\section{Erbium in a silicon nitride guide: the pump rate for transparency}

\subsection{Model and conventions}

An erbium-implanted silicon nitride guide is treated as a model system with ion density $N$. The ions are identical, uniformly distributed over the implanted region and uniformly pumped. Level 1 is the ground state and level 2 the emitting level, with densities $N_1$ and $N_2$. The pump lifts each ground-state ion at the rate $R$ to a level that empties at once into level 2. Level 2 decays to level 1 with lifetime $\tau$. The signal is too weak to change the populations, and excited-state absorption is left out.

Two ions in level 2 can also exchange energy: one drops to level 1, the other is promoted to a higher level 3. This is cooperative upconversion. The number of such events per volume and time is $kN_2^2$. Level 3 returns its ions to level 2, in the limit of a return so fast that its population vanishes. Hence $N_1+N_2=N$.

Three coefficients describe the same process:

\begin{itemize}
\item $k$ counts \emph{events}.
\item $G$ counts \emph{gross} departures from level 2. Two ions leave per event, so $G=2k$.
\item $C$ counts the \emph{net} loss from level 2. Two ions leave and one comes back, so $C=2k-k=k$.
\end{itemize}

The gross and net coefficients therefore differ by a factor of two, $G=2C$. On this page $C$ is the net coefficient.

The signal cross sections for absorption and emission are equal. If $\alpha_0$ is the modal absorption coefficient of the unpumped ions, the modal gain coefficient is
\begin{equation}
g=\alpha_0\,\frac{N_2-N_1}{N}=\alpha_0\left(\frac{2N_2}{N}-1\right).
\label{eq:gain}
\end{equation}
Transparency means $g=0$, so $N_2=N_1=N/2$. It refers to the ions alone; background propagation loss of the guide is not included in $g$.

The numerical example uses these assumed parameters:

\begin{center}
\begin{tabular}{lll}
Quantity & Symbol & Assumed value \\
\hline
ion density & $N$ & 0.2 nm$^{-3}$ \\
lifetime of level 2 & $\tau$ & 5 ms \\
net upconversion coefficient & $C$ & 3000 nm$^3$\,s$^{-1}$ \\
pump rate per local guided pump power & $\eta$ & 1000 s$^{-1}$\,mW$^{-1}$ \\
unpumped modal absorption & $\alpha_0$ & 1 cm$^{-1}$
\end{tabular}
\end{center}

The pump rate follows from the local guided pump power $P$ as $R=\eta P$. All numbers below are results of this model.

\subsection{Wrong attempt: do not use its result}

\textbf{This derivation contains an error and ends in a wrong pump rate.}

In steady state, pumping into level 2 balances the losses from it:
\begin{equation}
R(N-N_2)=\frac{N_2}{\tau}+CN_2^2 .
\label{eq:balance}
\end{equation}
This is a quadratic equation for $N_2$, with the positive root
\begin{equation}
N_2=\frac{-(R+1/\tau)+\sqrt{(R+1/\tau)^2+4CRN}}{2C}.
\label{eq:root}
\end{equation}

For transparency, set $N_2=N/2$. Each upconversion event takes two ions out of level 2, so the loss is written as $2CN_2^2$:
\begin{equation}
R\,\frac N2=\frac{N}{2\tau}+2C\left(\frac N2\right)^2
\qquad\text{(wrong)}.
\label{eq:slip}
\end{equation}
Division by $N/2$ gives
\begin{equation}
R_{\mathrm{wrong}}=\frac1\tau+CN
\qquad\text{(wrong)}.
\label{eq:wrong}
\end{equation}
For the model guide this is 800 s$^{-1}$, or a local pump power of 0.800 mW.

\subsection{The symptom}

Put the claimed transparency rate back into the steady-state formula. If the derivation were consistent, equation \eqref{eq:root} would return $N_2/N=1/2$. With the numbers of the model guide it returns
\begin{equation}
\frac{N_2}{N}=0.5907.
\end{equation}
The ions are inverted at a pump rate that was supposed to make them transparent.

The mismatch does not depend on the chosen numbers. Define the net filling rate of level 2,
\begin{equation}
F(N_2)=R(N-N_2)-\frac{N_2}{\tau}-CN_2^2 .
\end{equation}
Its zero is the steady state. At half population and the wrong pump rate,
\begin{equation}
F\!\left(\frac N2\right)
=\frac N2\left(\frac1\tau+CN\right)-\frac{N}{2\tau}-\frac{CN^2}{4}
=\frac{CN^2}{4}>0 .
\end{equation}
Level 2 is still filling. Since $F$ decreases with $N_2$ for $N_2\ge0$, its zero lies above $N/2$ for every positive $C$ and $N$.

\subsection{The faulty line}

The faulty line is \eqref{eq:slip}. In \eqref{eq:balance}, $C$ is the net coefficient: the ion returned from level 3 has already been credited. In \eqref{eq:slip}, the factor 2 counts both departures, but the return has disappeared. The symbol $C$ has changed its meaning between the two equations.

Writing the gross departures and the return separately shows what is missing:
\begin{equation}
\underbrace{2kN_2^2}_{\text{two ions leave}}
-\underbrace{kN_2^2}_{\text{one ion returns}}
=kN_2^2=CN_2^2 .
\label{eq:count}
\end{equation}
The ground state gives a second count. Each event delivers one ion to level 1, while the promoted ion goes back to level 2. The steady balance of level 1 is therefore
\begin{equation}
RN_1=\frac{N_2}{\tau}+kN_2^2 ,
\end{equation}
which is \eqref{eq:balance} with $C=k$. No factor of two appears.

\subsection{Mended derivation}

\paragraph{Population of level 2.}
Collect the terms of \eqref{eq:balance}:
\begin{equation}
CN_2^2+\left(R+\frac1\tau\right)N_2-RN=0 .
\end{equation}
For positive $C$, $R$ and $N$ the product of the roots is $-RN/C<0$, so one root is positive and one negative. The positive root is \eqref{eq:root}. Multiplying its numerator and denominator by the sum of the square root and $R+1/\tau$ gives an equivalent form:
\begin{equation}
N_2=\frac{2RN}{(R+1/\tau)+\sqrt{(R+1/\tau)^2+4CRN}} .
\label{eq:stable}
\end{equation}
This form has no division by $C$. For $C\to0$ it becomes $N_2=RN/(R+1/\tau)$, the steady state without upconversion.

\paragraph{Transparency.}
Set $N_1=N_2=N/2$ in \eqref{eq:balance} and keep the same $C$:
\begin{equation}
R_{\mathrm{tr}}\,\frac N2=\frac{N}{2\tau}+C\,\frac{N^2}{4}.
\end{equation}
Division by $N/2$ yields
\begin{equation}
\boxed{R_{\mathrm{tr}}=\frac1\tau+\frac{CN}{2}} .
\label{eq:result}
\end{equation}
Substitution of \eqref{eq:result} into \eqref{eq:root} returns $N_2=N/2$, so the symptom is gone.

\paragraph{Side of the threshold.}
Differentiate \eqref{eq:balance} with respect to $R$ at fixed $N$, $C$ and $\tau$:
\begin{equation}
\frac{\mathrm dN_2}{\mathrm dR}
=\frac{N-N_2}{R+1/\tau+2CN_2}>0 .
\end{equation}
The sign follows from $N_2<N$, which \eqref{eq:balance} requires because its right-hand side is positive. Thus $R>R_{\mathrm{tr}}$ gives inversion and gain, and $R<R_{\mathrm{tr}}$ gives absorption.

\paragraph{The same result in gross notation.}
If a data sheet defines its coefficient by gross departures, insert $C=G/2$ in every equation:
\begin{equation}
N_2=\frac{-(R+1/\tau)+\sqrt{(R+1/\tau)^2+2GRN}}{G},
\qquad
R_{\mathrm{tr}}=\frac1\tau+\frac{GN}{4}.
\end{equation}
The pump rate is unchanged, because the numerical value of $G$ is twice that of $C$. Inserting the value of $G$ for $C$ in \eqref{eq:result} reproduces the wrong rate \eqref{eq:wrong}.

\subsection{Size of the error in the model guide}

The excess pump rate is $R_{\mathrm{wrong}}-R_{\mathrm{tr}}=CN/2$. To express it as a fraction, define $u=CN\tau/2$, the ratio of upconversion loss to ordinary decay at transparency. Then
\begin{equation}
\frac{R_{\mathrm{wrong}}}{R_{\mathrm{tr}}}
=\frac{1+2u}{1+u}
=1+\frac{u}{1+u}.
\label{eq:ratio}
\end{equation}
The ratio tends to 1 for $u\to0$ and to 2 for $u\to\infty$. At finite $u$ a factor of two in the coefficient changes the pump rate by less than a factor of two, because the term $1/\tau$ is unaffected.

For the model guide, $u=1.50$. The pump rate is too high by 60 percent. The opposite slip occurs when a net coefficient is mistaken for a gross one and halved before use. It gives $1/\tau+CN/4$, which is too low. Equations \eqref{eq:root} and \eqref{eq:gain} give the true state of the ions at each rate:

\begin{center}
\begin{tabular}{lllll}
Calculation & $R$ (s$^{-1}$) & $P$ (mW) & $N_2/N$ & $g$ (cm$^{-1}$) \\
\hline
correct & 500 & 0.500 & $1/2$ & 0 \\
net loss doubled & 800 & 0.800 & 0.591 & 0.181 \\
net loss halved & 350 & 0.350 & 0.432 & −0.135
\end{tabular}
\end{center}

A positive $g$ means gain and a negative $g$ means absorption. Doubling the loss therefore overstates the required pump power, while halving it leaves the guide absorbing.

The gain curves reach transparency at different pump rates: 350 s$^{-1}$ with the net loss halved, 500 s$^{-1}$ with the correct loss and 800 s$^{-1}$ with the net loss doubled. At the lowest of these rates the correct curve is still below zero, and at the highest it is already above. The curves show $g$ from \eqref{eq:gain} and \eqref{eq:root} against $R$ for half, once and twice the net coefficient $C=3000$ nm$^3$\,s$^{-1}$, with $N=0.2$ nm$^{-3}$, $\tau=5$ ms and $\alpha_0=1$ cm$^{-1}$ held fixed.

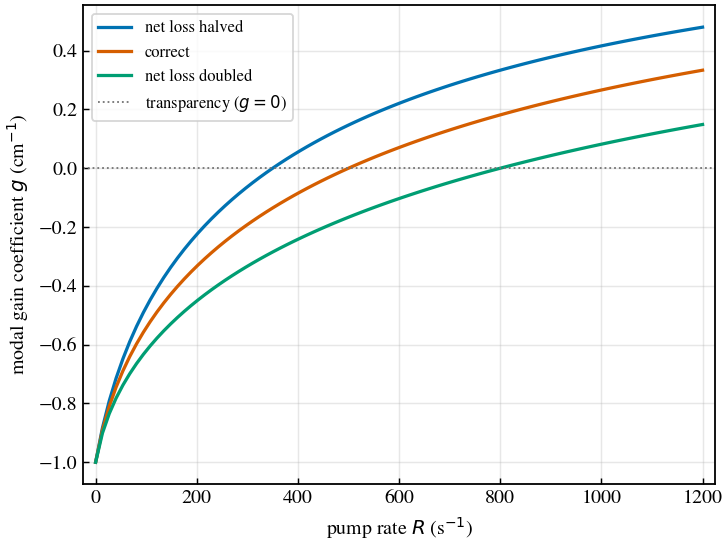

\subsection{A check that needs no upconversion coefficient}

Switch the pump off at $t=0$, when $N_2=N_0$. The net loss then acts alone:
\begin{equation}
\frac{\mathrm dN_2}{\mathrm dt}=-\frac{N_2}{\tau}-CN_2^2 .
\label{eq:decay}
\end{equation}
With $y=1/N_2$ this becomes the linear equation $\mathrm dy/\mathrm dt=y/\tau+C$. Its solution with $y(0)=1/N_0$ gives
\begin{equation}
N_2(t)=\frac{N_0\,e^{-t/\tau}}{1+CN_0\tau\left(1-e^{-t/\tau}\right)} .
\label{eq:decaysol}
\end{equation}
If $N_0$ is known, a fit of this expression to a decay yields the net coefficient $C$, which enters \eqref{eq:result} without conversion.

The initial slope gives the pump rate directly. Dividing \eqref{eq:decay} by $-N_2$ at $t=0$ and starting from transparency, $N_0=N/2$, gives
\begin{equation}
-\frac{1}{N_2}\frac{\mathrm dN_2}{\mathrm dt}\bigg|_{t=0}
=\frac1\tau+\frac{CN}{2}=R_{\mathrm{tr}} .
\end{equation}
If the luminescence is proportional to $N_2$, its initial relative decay rate from transparency equals the pump rate that held the ions there. In the model guide the corresponding time $1/R_{\mathrm{tr}}$ is 2 ms, compared with $\tau=5$ ms. The doubled loss would instead predict 1.25 ms. The comparison uses a slope and a pump rate, so a change in the definition of $C$ cannot hide in it.

\subsection{Exercise}

A data sheet gives a gross coefficient $G=6000$ nm$^3$\,s$^{-1}$ for the model guide. Find the transparency rate with the other parameters unchanged.

\textbf{Solution.} First convert: $C=G/2=3000$ nm$^3$\,s$^{-1}$. Equation \eqref{eq:result} then gives $R_{\mathrm{tr}}=500$ s$^{-1}$. Substituting this rate and the converted $C$ into \eqref{eq:root} returns $N_2=N/2$.